## Which way should an n-type silicon strain gauge point on a (110) wafer?

I am laying out piezoresistors in n-type silicon on a (110) wafer. They sit on a beam that is stretched along its length. I know that silicon has three coefficients, $\pi_{11}$, $\pi_{12}$ and $\pi_{44}$, referred to the cube axes. How do I get from them the longitudinal and transverse coefficients for an arbitrary direction? Which in-plane direction gives the largest response, and what does a full bridge deliver at a strain of 0.01 % and a supply of 3 V?

---

## Answer

With $P=\pi_{11}-\pi_{12}-\pi_{44}$ and direction cosines taken to the cube axes,

$$\pi_L=\pi_{11}-2P\,(l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2),$$

$$\pi_T=\pi_{12}+P\,(l_1^2l_2^2+m_1^2m_2^2+n_1^2n_2^2).$$

Here $(l_1,m_1,n_1)$ is the direction of the current and $(l_2,m_2,n_2)$ that of a uniaxial stress. In $\pi_L$ the two directions coincide; in $\pi_T$ they are perpendicular. The problems below derive both formulas and then lay out your gauge.

**Conventions and premises.** Tension is positive. The crystal has point group $m\bar3m$, there is no magnetic field, and the resistivity is linear in the stress. Stress and current density are uniform in each resistor. The field is $E_i=\sum_j\rho_{ij}J_j$, the stress-free resistivity is the scalar $\rho_0$, and the fractional change is

$$\Delta_{ij}=\frac{\rho_{ij}-\rho_0\delta_{ij}}{\rho_0}=\sum_{kl}\Pi_{ijkl}\,\sigma_{kl}.$$

The shear convention is $\pi_{44}=2\Pi_{2323}$, together with $\pi_{11}=\Pi_{1111}$ and $\pi_{12}=\Pi_{1122}$.

### Problem 1: Three coefficients and one matrix

Show that the point group $m\bar3m$ leaves three independent coefficients, and write $\Delta$ as a matrix expression in the stress.

**Solution.** Without a magnetic field, Onsager's relations make $\rho_{ij}$ symmetric, so $\Pi_{ijkl}=\Pi_{jikl}$. The stress is symmetric too, so $\Pi_{ijkl}$ can be taken symmetric in $k$ and $l$.

The reflection $x\to-x$ belongs to $m\bar3m$. It multiplies a component by $-1$ for every index equal to 1. A component with an odd number of 1s therefore equals its own negative and vanishes. The same holds for the indices 2 and 3. What remains are components of the types $\Pi_{1111}$, $\Pi_{1122}$ and $\Pi_{2323}$.

The mirrors on $\{110\}$ planes exchange two cube axes, and together they generate all permutations of the axes. Components of one type are therefore equal, which leaves three numbers. Written out,

$$\Delta_{11}=\pi_{11}\sigma_{11}+\pi_{12}(\sigma_{22}+\sigma_{33}),\qquad \Delta_{23}=\pi_{44}\sigma_{23},$$

and cyclically. The second relation contains the two equal terms $\Pi_{2323}\sigma_{23}$ and $\Pi_{2332}\sigma_{32}$, which is why $\pi_{44}$ was defined with the factor 2.

Now add and subtract $(\pi_{12}+\pi_{44})\sigma_{11}$ in $\Delta_{11}$, and do the same for the other diagonal elements:

$$\Delta=\pi_{12}\,(\operatorname{tr}\sigma)\,I+\pi_{44}\,\sigma+P\,\operatorname{diag}(\sigma_{11},\sigma_{22},\sigma_{33}).$$

The first two terms keep their form under any rotation of the axes. The last one refers to the cube axes, so the dependence on crystal direction enters through $P$.

### Problem 2: Any current direction, any uniaxial stress

A current flows along the unit vector $\mathbf e_1=(l_1,m_1,n_1)$. A uniaxial stress $\sigma$ acts along the unit vector $\mathbf e_2=(l_2,m_2,n_2)$. Find the fractional change of the resistivity measured along the current.

**Solution.** With $\mathbf J=J\mathbf e_1$, the field component along the current is $\mathbf e_1\cdot\mathbf E=J\,\mathbf e_1^{T}\rho\,\mathbf e_1$. The fractional change is therefore $\mathbf e_1^{T}\Delta\,\mathbf e_1$.

The stress tensor is $\sigma\,\mathbf e_2\mathbf e_2^{T}$. Its trace is $\sigma$, and its diagonal elements are $\sigma l_2^2$, $\sigma m_2^2$ and $\sigma n_2^2$. The three terms of Problem 1 then give

$$\frac{\delta\rho}{\rho_0}=\sigma\left[\pi_{12}+\pi_{44}(\mathbf e_1\cdot\mathbf e_2)^2+P\,(l_1^2l_2^2+m_1^2m_2^2+n_1^2n_2^2)\right].$$

The bracket is unchanged when $\mathbf e_1$ and $\mathbf e_2$ are exchanged.

### Problem 3: The longitudinal coefficient

Let the stress act along the current. Find $\pi_L$ and the range of values it can take.

**Solution.** With $\mathbf e_2=\mathbf e_1$ the bracket becomes

$$\pi_L=\pi_{12}+\pi_{44}+P\,(l_1^4+m_1^4+n_1^4).$$

Squaring $l_1^2+m_1^2+n_1^2=1$ gives

$$l_1^4+m_1^4+n_1^4=1-2S,\qquad S=l_1^2m_1^2+m_1^2n_1^2+n_1^2l_1^2.$$

Since $\pi_{12}+\pi_{44}+P=\pi_{11}$,

$$\boxed{\pi_L=\pi_{11}-2PS}$$

For the range, $S\ge0$ because each term is a product of squares. The Cauchy–Schwarz inequality gives $l_1^4+m_1^4+n_1^4\ge\tfrac13$, hence $S\le\tfrac13$. The lower bound is reached along the cube axes and the upper one along $\langle111\rangle$. So $\pi_L$ lies between

$$\pi_L^{\langle100\rangle}=\pi_{11}\qquad\text{and}\qquad \pi_L^{\langle111\rangle}=\frac{\pi_{11}+2\pi_{12}+2\pi_{44}}{3}.$$

### Problem 4: The transverse coefficient

Let the stress act perpendicular to the current. Find $\pi_T$, and check it against the response to equal stress from all sides.

**Solution.** Now $\mathbf e_1\cdot\mathbf e_2=0$, and the term with $\pi_{44}$ outside $P$ drops out:

$$\boxed{\pi_T=\pi_{12}+P\,(l_1^2l_2^2+m_1^2m_2^2+n_1^2n_2^2)}$$

For the check, take two perpendicular stress directions $\mathbf e_2$ and $\mathbf e_3$, both normal to the current. The three unit vectors form an orthonormal set, so $l_2^2+l_3^2=1-l_1^2$, and likewise for $m$ and $n$. The two transverse coefficients add up to

$$\pi_T+\pi_T'=2\pi_{12}+P\,(1-l_1^4-m_1^4-n_1^4)=2\pi_{12}+2PS.$$

Adding $\pi_L$ removes $S$:

$$\pi_L+\pi_T+\pi_T'=\pi_{11}+2\pi_{12}.$$

This is what Problem 1 gives for $\sigma_{ij}=\sigma\delta_{ij}$, where $\Delta=(\pi_{11}+2\pi_{12})\,\sigma I$ in every direction.

### Problem 5: Directions on the (110) wafer

Express both coefficients through the angle $\theta$ between the current and $[001]$, turning toward $[1\bar10]$. Then choose the direction of the gauge.

**Solution.** The directions $[001]$ and $[1\bar10]$ are perpendicular to each other and to the wafer normal $[110]$. The current direction and the in-plane direction across it are

$$\mathbf e_1=\left(\tfrac{\sin\theta}{\sqrt2},-\tfrac{\sin\theta}{\sqrt2},\cos\theta\right),\qquad \mathbf e_2=\left(\tfrac{\cos\theta}{\sqrt2},-\tfrac{\cos\theta}{\sqrt2},-\sin\theta\right).$$

Put these into the boxed formulas. The longitudinal sum is $S=\tfrac14\sin^4\theta+\sin^2\theta\cos^2\theta$. The transverse sum is $\tfrac12\sin^2\theta\cos^2\theta+\sin^2\theta\cos^2\theta$. With $u=\sin^2\theta$,

$$\pi_L(\theta)=\pi_{11}-2P\left(u-\tfrac34u^2\right),\qquad \pi_T(\theta)=\pi_{12}+\tfrac32P\,u(1-u).$$

For numbers I use a model n-type gauge with the assumed coefficients $\pi_{11}=$ −1.0 GPa⁻¹, $\pi_{12}=$ 0.5 GPa⁻¹ and $\pi_{44}=$ −0.14 GPa⁻¹. All responses below are those of this model. It has $P=$ −1.36 GPa⁻¹, and the two coefficients are:

| Current along | $\theta$ (degrees) | $\pi_L$ (GPa⁻¹) | $\pi_T$ (GPa⁻¹) |
|---|---|---|---|
| $[001]$ | 0 | −1.0 | 0.5 |
| $[1\bar11]$ | 54.7 | −0.0933 | 0.0467 |
| $[1\bar10]$ | 90 | −0.320 | 0.5 |

Since $P$ is negative, $\pi_L$ rises with $S$ from its value along $[001]$ to its value along $[1\bar11]$. Both ends are negative, so $|\pi_L|$ is largest where $S=0$. On this wafer $S=u(1-\tfrac34u)$ vanishes at $u=0$ alone, so **the longitudinal gauge belongs along $[001]$**.

The bridge of Problem 8 also uses resistors that lie across the beam. By the exchange symmetry of Problem 2, such a resistor has the coefficient $\pi_T(\theta)$ of a beam at angle $\theta$. The difference between the two kinds of resistor is

$$\pi_L-\pi_T=\pi_{11}-\pi_{12}-P\left(\tfrac72u-3u^2\right),\qquad \tfrac72u-3u^2=\tfrac{49}{48}-3\left(u-\tfrac7{12}\right)^2.$$

For $0\le u\le1$ the expression $u(\tfrac72-3u)$ runs from 0 to at most $\tfrac{49}{48}$. In the model the difference stays negative over that whole range. Its magnitude is therefore largest at $u=0$, and at a given stress the beam direction $[001]$ is the best choice for the bridge as well.

The longitudinal coefficient $\pi_L$ is compared with the transverse coefficient $\pi_T$ and with the difference $\pi_L-\pi_T$ in the plot, for current directions from $[001]$ to $[1\bar10]$ and the model values $\pi_{11}=$ −1.0 GPa⁻¹, $\pi_{12}=$ 0.5 GPa⁻¹ and $\pi_{44}=$ −0.14 GPa⁻¹. Both $\pi_L$ and the difference are largest in magnitude at $\theta=0$, and $\pi_L$ comes closest to zero at the marked direction $[1\bar11]$.

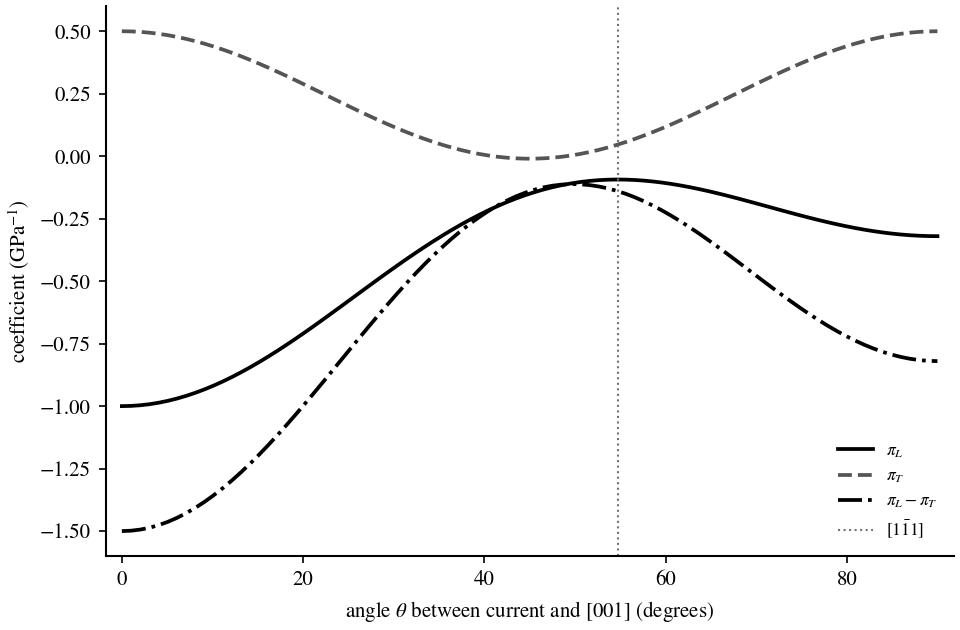

### Problem 6: A resistor that is slightly turned

The beam and its stress lie along $[001]$, but the resistor is turned in the wafer plane by an angle $\delta$. How much of the longitudinal coefficient is lost at $\delta=$ 2°?

**Solution.** Current and stress are now neither parallel nor perpendicular, so the general bracket of Problem 2 is needed. With $\mathbf e_2=(0,0,1)$ and $n_1=\cos\delta$, both $(\mathbf e_1\cdot\mathbf e_2)^2$ and the sum multiplying $P$ equal $\cos^2\delta$. Because $\pi_{44}+P=\pi_{11}-\pi_{12}$,

$$\pi(\delta)=\pi_{12}+(\pi_{11}-\pi_{12})\cos^2\delta=\pi_{11}-(\pi_{11}-\pi_{12})\sin^2\delta.$$

This passes from $\pi_{11}$ at $\delta=0$ to $\pi_{12}$ for a resistor across the beam. The fractional loss is

$$1-\frac{\pi(\delta)}{\pi_{11}}=\left(1-\frac{\pi_{12}}{\pi_{11}}\right)\sin^2\delta,$$

which is 0.183 % here. The loss has no term linear in $\delta$.

### Problem 7: From stress to strain

The beam is silicon, stretched along $[001]$ by a strain $\varepsilon$, with its sides free of stress. The resistors are part of the beam and share its stress and strain. Find the gauge factors $K=(\delta R/R)/\varepsilon$ of a resistor along $[001]$ and of one across the beam, along $[1\bar10]$.

**Solution.** Let $\varepsilon_t$ be the strain along the other two cube axes. Hooke's law for a cubic crystal reads

$$\sigma=C_{11}\varepsilon+2C_{12}\varepsilon_t,\qquad 0=C_{12}\varepsilon+(C_{11}+C_{12})\varepsilon_t.$$

The second equation gives $\varepsilon_t=-\nu\varepsilon$, and the first then gives $\sigma=Y\varepsilon$, with

$$\nu=\frac{C_{12}}{C_{11}+C_{12}},\qquad Y=C_{11}-\frac{2C_{12}^2}{C_{11}+C_{12}}.$$

The strain is the same along both transverse cube axes, so every direction perpendicular to $[001]$ has the strain $-\nu\varepsilon$. This includes $[1\bar10]$ and the wafer normal.

The compiled values $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (Oses 2018) give $Y=$ 130 GPa and $\nu=$ 0.279.

The resistance is $R=\rho\,\ell/(wh)$, where $\rho$ is the resistivity of the deformed crystal and $\ell$, $w$ and $h$ are the deformed length, width and thickness. To first order in the strain,

$$\frac{\delta R}{R}=\frac{\delta\rho}{\rho_0}+\frac{\delta\ell}{\ell}-\frac{\delta w}{w}-\frac{\delta h}{h}.$$

- **Along the beam:** the length changes by the fraction $\varepsilon$, width and thickness by $-\nu\varepsilon$ each. Hence $K_L=Y\pi_{11}+1+2\nu$.
- **Across the beam:** length and thickness change by the fraction $-\nu\varepsilon$ each, the width by $\varepsilon$. The two terms in $\nu$ cancel, and $K_T=Y\pi_{12}-1$.

With the model's coefficients, $K_L=$ −128 and $K_T=$ 64.0. The geometric part of $K_L$ is $1+2\nu=$ 1.56, and its sign is opposite to that of the piezoresistive part.

### Problem 8: The full bridge

Four resistors, equal when unstrained, form a bridge with supply $V_s$. Two lie along the beam ($R_L$) and two across it ($R_T$). In branch A, $R_T$ is on the supply side and $R_L$ on the ground side; in branch B they are exchanged. Find the unloaded output $V_A-V_B$ at $\varepsilon=$ 0.01 % and $V_s=$ 3 V.

**Solution.** The two voltage dividers give

$$V_A-V_B=V_s\,\frac{R_L-R_T}{R_L+R_T}.$$

Insert $R_L=R_0(1+K_L\varepsilon)$ and $R_T=R_0(1+K_T\varepsilon)$. The numerator is $R_0(K_L-K_T)\varepsilon$, so to first order the denominator can be taken as $2R_0$:

$$V_A-V_B=\tfrac12V_s\,(K_L-K_T)\,\varepsilon=\tfrac12V_s\left[Y(\pi_{11}-\pi_{12})+2+2\nu\right]\varepsilon.$$

For the model gauge this is −28.9 mV. The output is negative under tension because $R_L$ falls while $R_T$ rises. Exchanging the two output terminals makes it positive.

**For your layout:** put the beam and two of the resistors along $[001]$, and the other two along $[1\bar10]$. In this arrangement $\pi_L=\pi_{11}$ and $\pi_T=\pi_{12}$, so $\pi_{44}$ drops out of the bridge signal.